# Phase diagram near a Lifshitz point

A Lifshitz point is a point of a phase diagram at which the coefficients of the squared order parameter and of its squared gradient in the Landau free energy vanish together. A disordered, a uniformly ordered and a spatially modulated phase meet there.

## Premises and conventions

**P1. Free energy.** The order parameter $\eta(z)$ depends on one coordinate, and primes denote derivatives with respect to $z$. The free-energy density, measured from that of the disordered state $\eta=0$, is

$$f=\frac r2\,\eta^2+\frac c2\,(\eta')^2+\frac d2\,(\eta'')^2+\frac u4\,\eta^4 ,\tag{1}$$

with constants $d>0$ and $u>0$. The order parameter is either a real *scalar* or a *planar vector* $(\eta_1,\eta_2)$. For the vector, squares are scalar products and $\eta^4=(\eta^2)^2$, so that $f$ is isotropic in the plane of the two components.

**P2. Equilibrium.** The equilibrium state minimises the spatial mean $F=\langle f\rangle$ over smooth periodic profiles of any period, constants included. No fluctuation contribution is added to $F$. A transition is called first order if a first derivative of the equilibrium $F$ with respect to $r$ or $c$ jumps across the line, and continuous if the first derivatives on the two sides agree.

**P3. Control variables.** The coefficients $r$ and $c$ are smooth functions of two control variables, such as temperature and field, with a non-zero Jacobian at the Lifshitz point $r=c=0$.

**P4. Single harmonic.** Where this premise is invoked, the scalar profiles are restricted to the family $\eta=m+A\cos qz$, with $m$, $A$ and $q>0$ free.

For $c<0$ we use the abbreviations

$$q_0^2=-\frac{c}{2d},\qquad r_c=\frac{c^2}{4d}.\tag{2}$$

## Statement

**(a) Ordering line.** For both kinds of order parameter the disordered state is the equilibrium state for $r\ge0$ when $c\ge0$, and for $r\ge r_c$ when $c<0$. Order sets in continuously below this line, with wave number zero for $c\ge0$ and $q_0$ for $c<0$.

**(b) Uniform phase.** For $c\ge0$ and $r<0$ the equilibrium state is a constant with $\eta^2=\eta_0^2=-r/u$.

**(c) Planar vector.** For $c<0$ and $r<r_c$ the equilibrium state is a helix of wave number $q_0$ and constant modulus. The boundary between the uniform phase and the helix is the half-line $c=0$, $r<0$. The transition across it is continuous, and the boundary is not tangent to the ordering line.

**(d) Scalar.** Under P4 the equilibrium state for $c<0$ is a sinusoid of wave number $q_0$ in the range $-\kappa_1r_c<r<r_c$, and the uniform state below that range. The two are separated by a first-order line,

$$r=-\kappa_1r_c=-\left(2+\sqrt6\right)\frac{c^2}{4d},\qquad \kappa_1=2+\sqrt6 .\tag{3}$$

This line and both branches of the ordering line have a common tangent at the Lifshitz point.

**(e) Scalar without P4.** Any phase boundary in the half-plane $c<0$ is a curve of constant $r/r_c$. A third harmonic makes a modulated state lower in free energy than the uniform state throughout $-\kappa_3r_c<r<0$, where $\kappa_3$ = 4.687, compared with $\kappa_1$ = 4.449. The coefficient in (3) is therefore a lower bound for that of the unrestricted problem.

Statements (a), (b), (c) and (e) rest on P1 to P3, and statement (d) on P1 to P4.

## Proof

### 1. The quadratic kernel

Expand a periodic profile as $\eta=\sum_k\eta_ke^{ikz}$, where $k$ runs over the integer multiples of $2\pi$ divided by the period. Each derivative multiplies $\eta_k$ by $ik$, and Parseval's theorem gives

$$F=\frac12\sum_kK(k)\,|\eta_k|^2+\frac u4\langle\eta^4\rangle,\qquad K(k)=r+ck^2+dk^4 .\tag{4}$$

Since the period is free, any real $k$ can occur. For $c\ge0$ both $k$-dependent terms are non-negative and $dk^4$ is positive for $k\ne0$, so $K$ has its single minimum at $k=0$. For $c<0$, completing the square gives

$$K(k)=r-\frac{c^2}{4d}+d\left(k^2+\frac{c}{2d}\right)^2=r-r_c+d\,(k^2-q_0^2)^2 ,$$

with minima at $k=\pm q_0$. The least value of the kernel is thus

$$K_{\min}=\begin{cases}r, & c\ge0,\\ r-r_c, & c<0.\end{cases}\tag{5}$$

### 2. A lower bound and the ordering line

Let $S=\langle\eta^2\rangle=\sum_k|\eta_k|^2$. Write $K=K_{\min}+(K-K_{\min})$ and $\langle\eta^4\rangle=S^2+\langle(\eta^2-S)^2\rangle$. Then (4) becomes

$$F=\frac12K_{\min}S+\frac u4S^2+\frac12\sum_k\left[K(k)-K_{\min}\right]|\eta_k|^2+\frac u4\left\langle(\eta^2-S)^2\right\rangle .\tag{6}$$

The last two terms are non-negative. If $K_{\min}\ge0$, the first is non-negative as well and the second is positive for every non-zero profile, so $\eta=0$ is the equilibrium state.

If $K_{\min}<0$, take a profile of small amplitude at the minimising wave number. Its negative quadratic term outweighs its quartic term, so $F<0$ and the disordered state is unstable. The ordering line is therefore $K_{\min}=0$, which by (5) means $r=0$ for $c\ge0$ and $r=r_c$ for $c<0$.

For $K_{\min}<0$ the sum of the first two terms of (6) is least at $S=-K_{\min}/u$. Every profile therefore obeys

$$F\ge-\frac{K_{\min}^2}{4u}.\tag{7}$$

Equality holds if and only if three conditions are met:

1. all Fourier weight lies at the wave numbers that minimise $K$;
2. $\eta^2$ is independent of $z$;
3. $S=-K_{\min}/u$.

The equilibrium free energy lies between $-K_{\min}^2/4u$ and zero. It vanishes at least quadratically at the ordering line, so its first derivatives there are zero, as they are on the disordered side. Moreover, by (6), a profile with $F\le0$ has $S\le2|K_{\min}|/u$, so the mean square order parameter goes to zero at the line. The transition is continuous, which proves (a).

### 3. The uniform phase

For a constant profile the gradient terms vanish and $F=r\eta^2/2+u\eta^4/4$. For $r<0$ this is least at

$$\eta_0^2=-\frac ru,\qquad F_U=-\frac{r^2}{4u},\tag{8}$$

whatever the value of $c$. For $c\ge0$ we have $K_{\min}=r$, so $F_U$ attains the bound (7). Condition 1 then excludes every non-constant profile, which proves (b).

### 4. The helix

Let $\eta$ be a planar vector, with $c<0$ and $r<r_c$. Condition 1 requires $\eta=\mathbf v\cos q_0z+\mathbf w\sin q_0z$ with constant vectors $\mathbf v$ and $\mathbf w$. The square of this profile is

$$\eta^2=\frac{\mathbf v^2+\mathbf w^2}{2}+\frac{\mathbf v^2-\mathbf w^2}{2}\cos2q_0z+\mathbf v\cdot\mathbf w\,\sin2q_0z .$$

Condition 2 requires $\mathbf v^2=\mathbf w^2$ and $\mathbf v\cdot\mathbf w=0$, and condition 3 fixes the common length. Up to a shift of the origin of $z$, the result is

$$\eta=A_H\,(\cos q_0z,\ \pm\sin q_0z),\qquad A_H^2=\frac{r_c-r}{u},\qquad F_H=-\frac{(r_c-r)^2}{4u}.\tag{9}$$

The two signs are the two senses of rotation. Since these helices attain the bound (7), no periodic profile has a lower free energy.

At fixed $r<0$ the equilibrium state is thus uniform for $c\ge0$ and helical for every $c<0$, so the boundary is $c=0$. Subtracting (8) from (9) and inserting $r_c=c^2/4d$ gives

$$F_H-F_U=\frac{2rr_c-r_c^2}{4u}=\frac{r\,c^2}{8du}-\frac{c^4}{64\,d^2u}.\tag{10}$$

This difference and its first derivatives with respect to $r$ and $c$ vanish at $c=0$, so the transition is continuous. The second derivative $\partial^2F/\partial c^2$ jumps from zero on the uniform side to $r/(4du)$ on the helical side.

As $c\to0^-$, the modulus $A_H$ tends to $\eta_0$ and the period $2\pi/q_0$ diverges as $|c|^{-1/2}$. On any fixed interval of $z$ the helix then tends to a uniform state. This proves (c), apart from the direction of the boundary, which is treated in step 7.

### 5. The scalar sinusoid

For a scalar with $c<0$, condition 1 requires a sinusoid, whose square is not constant. The bound (7) is then not attained, and the candidates have to be compared directly.

Adopt P4. The averages $\langle\cos^2qz\rangle=1/2$ and $\langle\cos^4qz\rangle=3/8$, together with the vanishing of the odd powers, give

$$F=\frac r2m^2+\frac14K(q)A^2+\frac u4\left(m^4+3m^2A^2+\frac38A^4\right).$$

The wave number enters through the term $K(q)A^2/4$ alone. For $A\ne0$ the best choice is therefore $q=q_0$, at every $r$. With $X=m^2\ge0$ and $Y=A^2\ge0$,

$$F=\frac r2X+\frac{r-r_c}{4}Y+u\left(\frac14X^2+\frac34XY+\frac3{32}Y^2\right).\tag{11}$$

This function grows without limit in every direction within the quadrant $X,Y\ge0$, so it has a minimum there. Its Hessian determinant is

$$\frac u2\cdot\frac{3u}{16}-\left(\frac{3u}{4}\right)^2=-\frac{15}{32}u^2<0 .$$

A stationary point inside the quadrant is thus a saddle, and the minimum lies on one of the two edges. A state with both $m\ne0$ and $A\ne0$ is not an equilibrium state of the family.

The edge $Y=0$ gives the uniform state (8). On the edge $X=0$, the condition $\partial F/\partial Y=(r-r_c)/4+3uY/16=0$ gives the modulated state, which exists for $r<r_c$:

$$\eta=A\cos q_0z,\qquad A^2=\frac{4(r_c-r)}{3u},\qquad F_M=-\frac{(r_c-r)^2}{6u}.\tag{12}$$

Comparison with (9) shows that $F_M=\tfrac23F_H$. The factor is the inverse of the ratio $\langle\eta^4\rangle/\langle\eta^2\rangle^2$, which is $3/2$ for a sinusoid of any wave number and 1 for a helix. As $c\to0^-$ at fixed $r<0$, $F_M$ tends to $-r^2/6u$, which lies above $F_U$. The uniform scalar state therefore extends into the region $c<0$.

### 6. The first-order line

For $0\le r<r_c$ there is no ordered uniform state, and the sinusoid is the minimum. For $r<0$, equations (8) and (12) show that $F_M<F_U$ is equivalent to $(r_c-r)^2>\tfrac32r^2$. Both $r_c-r=r_c+|r|$ and $|r|$ are positive, so taking square roots gives

$$r_c+|r|>\sqrt{3/2}\;|r|,\qquad\text{that is,}\qquad |r|<\frac{r_c}{\sqrt{3/2}-1}.$$

Multiplying numerator and denominator by $\sqrt{3/2}+1$ turns the denominator into $1/2$, so the coefficient of $r_c$ is $2\left(\sqrt{3/2}+1\right)=2+\sqrt6$. This is the line (3). On it the two states have

$$\eta_0^2=\left(2+\sqrt6\right)\frac{r_c}{u},\qquad A^2=\frac43\left(3+\sqrt6\right)\frac{r_c}{u},\tag{13}$$

and the wave number jumps between zero and $q_0$.

The order of the transition follows from the first derivatives. Using $dr_c/dc=c/2d=-q_0^2$,

$$\frac{\partial F_U}{\partial r}=-\frac{r}{2u},\qquad \frac{\partial F_M}{\partial r}=\frac{r_c-r}{3u},\qquad \frac{\partial F_U}{\partial c}=0,\qquad \frac{\partial F_M}{\partial c}=\frac{(r_c-r)\,q_0^2}{3u}.$$

Let $\Delta$ denote the modulated value minus the uniform value at $r=-\kappa_1r_c$. Then

$$\Delta\frac{\partial F}{\partial r}=\left(\frac{1+\kappa_1}{3}-\frac{\kappa_1}{2}\right)\frac{r_c}{u}=-\frac{r_c}{\sqrt6\,u},\qquad \Delta\frac{\partial F}{\partial c}=\frac14q_0^2A^2 .\tag{14}$$

Both jumps are non-zero for $c<0$, so the transition is first order. They vanish as $c^2$ and $|c|^3$, respectively, on approach to the Lifshitz point.

Each of the two states is a local minimum of (11) at the crossing. At the uniform state, $\partial F/\partial Y=-(2r+r_c)/4$, which is positive for $r<-r_c/2$, and this range contains the line (3). At the modulated state, $\partial F/\partial X=r_c-r/2$, which is positive for all $r<r_c$. Within the family P4 the uniform state is therefore metastable for $-\kappa_1r_c<r<-r_c/2$, and the sinusoid is metastable for $r<-\kappa_1r_c$.

### 7. How the lines meet

The boundaries found above are collected in the table.

| Boundary | Order parameter | Location | Transition |
|---|---|---|---|
| disordered to uniform | scalar or planar | $r=0$, $c>0$ | continuous |
| disordered to modulated | scalar or planar | $r=c^2/4d$, $c<0$ | continuous |
| uniform to sinusoid | scalar, under P4 | $r=-\kappa_1c^2/4d$, $c<0$ | first order |
| uniform to helix | planar | $c=0$, $r<0$ | continuous |

The slopes $dr/dc$ of the first three lines are $0$, $c/2d$ and $-\kappa_1c/2d$. All three tend to zero as $c\to0$, so the lines share the $c$ axis as tangent. The ordering line has a continuous slope at the Lifshitz point, while its second derivative jumps from zero to $1/2d$. Under P4 the scalar modulated phase fills a cusp whose width in $r$ is $(3+\sqrt6)\,c^2/4d$.

The fourth line runs along the $r$ axis and meets the ordering line at a non-zero angle.

By P3 the map from $(r,c)$ to the control variables has an invertible derivative at the Lifshitz point. Such a map sends parallel tangent vectors to parallel ones and independent tangent vectors to independent ones. The tangency in the scalar case and its absence in the planar case therefore hold in the plane of the control variables too. This completes (c) and (d).

### 8. Scaling and the third harmonic

For $c<0$ introduce the dimensionless quantities

$$\zeta=q_0z,\qquad \phi=\eta\sqrt{u/r_c},\qquad \rho=r/r_c .$$

Since $cq_0^2=-2r_c$ and $dq_0^4=r_c$, equation (1) becomes

$$f=\frac{r_c^2}{u}\left[\frac\rho2\phi^2-\left(\frac{d\phi}{d\zeta}\right)^2+\frac12\left(\frac{d^2\phi}{d\zeta^2}\right)^2+\frac14\phi^4\right].\tag{15}$$

The positive prefactor does not affect the comparison of profiles, which thus depends on the single parameter $\rho$. Any phase boundary at $c<0$ lies at a fixed value of $\rho$. It has the form $r=\rho\,c^2/4d$ and is tangent to the $c$ axis at the Lifshitz point, whether or not P4 is imposed.

Now take the scalar trial profile $\phi=B(\cos\zeta+\varepsilon\cos3\zeta)$. The scaled kernel $\rho-2k^2+k^4$ equals $\rho-1$ at $k=1$ and $\rho+63$ at $k=3$. The quartic term needs the mixed averages

$$\langle\cos^3\zeta\cos3\zeta\rangle=\tfrac18,\qquad\langle\cos^2\zeta\cos^23\zeta\rangle=\tfrac14,\qquad\langle\cos\zeta\cos^33\zeta\rangle=0 .$$

With them,

$$\frac{uF}{r_c^2}=-\frac N4B^2+\frac P{32}B^4,\qquad N=1-\rho-\varepsilon^2(\rho+63),\qquad P=3+4\varepsilon+12\varepsilon^2+3\varepsilon^4 .$$

For $N>0$ the minimum over $B$ lies at $B^2=4N/P$ and equals $-N^2/2P$. In the same units the uniform state has the free energy $-\rho^2/4$. For $\rho<0$ the trial profile is the lower of the two when $N>|\rho|\sqrt{P/2}$, which rearranges to

$$|\rho|<\kappa(\varepsilon)=\frac{1-63\varepsilon^2}{\sqrt{P/2}-1-\varepsilon^2}.\tag{16}$$

The denominator is positive because $\langle\phi^4\rangle>\langle\phi^2\rangle^2$ for this profile, which reads $P/8>(1+\varepsilon^2)^2/4$.

At $\varepsilon=0$ equation (16) returns $\kappa_1$, with the slope $d\kappa/d\varepsilon=-\sqrt{2/3}\,\kappa_1^2$. A small negative $\varepsilon$ therefore widens the range in which the modulated state is the lower one. Numerical maximisation of (16) over $-1/10\le\varepsilon\le0$ gives $\varepsilon$ = −0.028 and the value $\kappa_3$ = 4.687, which exceeds $\kappa_1$ by 5.3 per cent.

The uniform state cannot be the equilibrium state where a trial profile lies below it, and this proves (e). Since (16) does not contain $c$, the relative difference between $\kappa_3$ and $\kappa_1$ stays the same however closely the Lifshitz point is approached.

## Numerical illustration: a model magnet in a field

A magnet such as MnP in a field near 121 K is represented here by a model whose parameters are all assumed. The results are the model's and not the material's.

Let $\eta$ be a dimensionless scalar, the reduced magnetisation along an easy axis, and adopt P4. A field $H$ perpendicular to that axis is assumed to act through the coefficient $c$, and the temperature $T$ through $r$:

$$r=a\,(T-T_L),\qquad c=-\gamma b,\qquad b=\mu_0(H-H_L).$$

Here $(T_L,H_L)$ is the Lifshitz point. The Jacobian has the magnitude $a\gamma\neq0$, so P3 is met. The assumed values are:

| Parameter | Assumed value |
|---|---|
| $T_L$ | 121 K |
| $a$ | 5 × 10⁵ J m⁻³ K⁻¹ |
| $u$ | 2 × 10⁷ J m⁻³ |
| $d$ | 10⁻³⁰ J m |
| $\gamma$ | 2 × 10⁻¹² J m⁻¹ T⁻¹ |

For $b>0$, equations (2) and (3) give the ordering temperature $T_c$ and the first-order temperature $T_1$:

$$T_c=T_L+\frac{\gamma^2b^2}{4ad},\qquad T_1=T_L-\kappa_1\frac{\gamma^2b^2}{4ad}.$$

Both parabolas are tangent at $b=0$ to the line $T=T_L$, which is the ordering line for $b<0$.

The temperature of each phase boundary is plotted against $b$ for the assumed parameters. For $b<0$ the curves merge into the single line $T_L$ = 121 K, with the disordered phase above and the uniform phase below; for $b>0$ the sinusoid fills the cusp that opens between $T_c$ and $T_1$. The lowest curve, $T_L-\kappa_3r_c/a$, follows from statement (e): without P4 the modulated phase extends at least down to it.

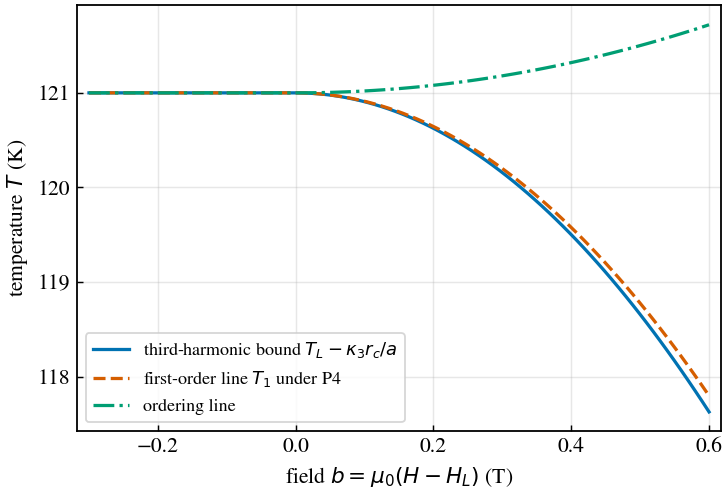

At $b$ = 0.5 T the gradient coefficient is $c$ = −1.00 × 10⁻¹² J/m, and $r_c$ = 2.50 × 10⁵ J/m³. The modulation has the wave number $q_0$ = 0.707 nm⁻¹ and the period $2\pi/q_0$ = 8.89 nm. On cooling, the sinusoid appears continuously at $T_c$ = 121.50 K and gives way to the uniform state at $T_1$ = 118.78 K, so the modulated phase spans 2.72 K. At $T_1$, by (13), a sinusoid of amplitude $A$ = 0.301 coexists with a uniform state of magnitude $\eta_0$ = 0.236.

Take $F$ as the thermodynamic potential at fixed $T$ and $H$. Its contributions to the entropy density and to the magnetisation along the field are then $s=-\partial F/\partial T$ and $M=-\partial F/\partial b$. Equation (14) gives

$$\Delta s=\frac{a\,r_c}{\sqrt6\,u},\qquad \Delta M=\frac\gamma4\,q_0^2A^2 .$$

The values are $\Delta s$ = 2550 J m⁻³ K⁻¹ and $\Delta M$ = 2.27 × 10⁴ A/m. The latent heat absorbed on heating from the uniform into the modulated phase is $T_1\Delta s$ = 3.03 × 10⁵ J/m³. The Clausius–Clapeyron relation gives the slope of the first-order line as $dT_1/db=-\Delta M/\Delta s$ = −8.90 K/T, equal to the derivative of the parabola $T_1(b)$.

If P4 is dropped, statement (e) excludes the uniform phase at this field for all temperatures above $T_L-\kappa_3r_c/a$ = 118.66 K. If the order parameter is instead a planar vector with the same coefficients, $T_c$ and the period keep their values, and the helix is the equilibrium state at every temperature below $T_c$. For $T<T_L$ the uniform phase is then reached by lowering the field to $b=0$, where the period diverges as $b^{-1/2}$ and neither $s$ nor $M$ jumps.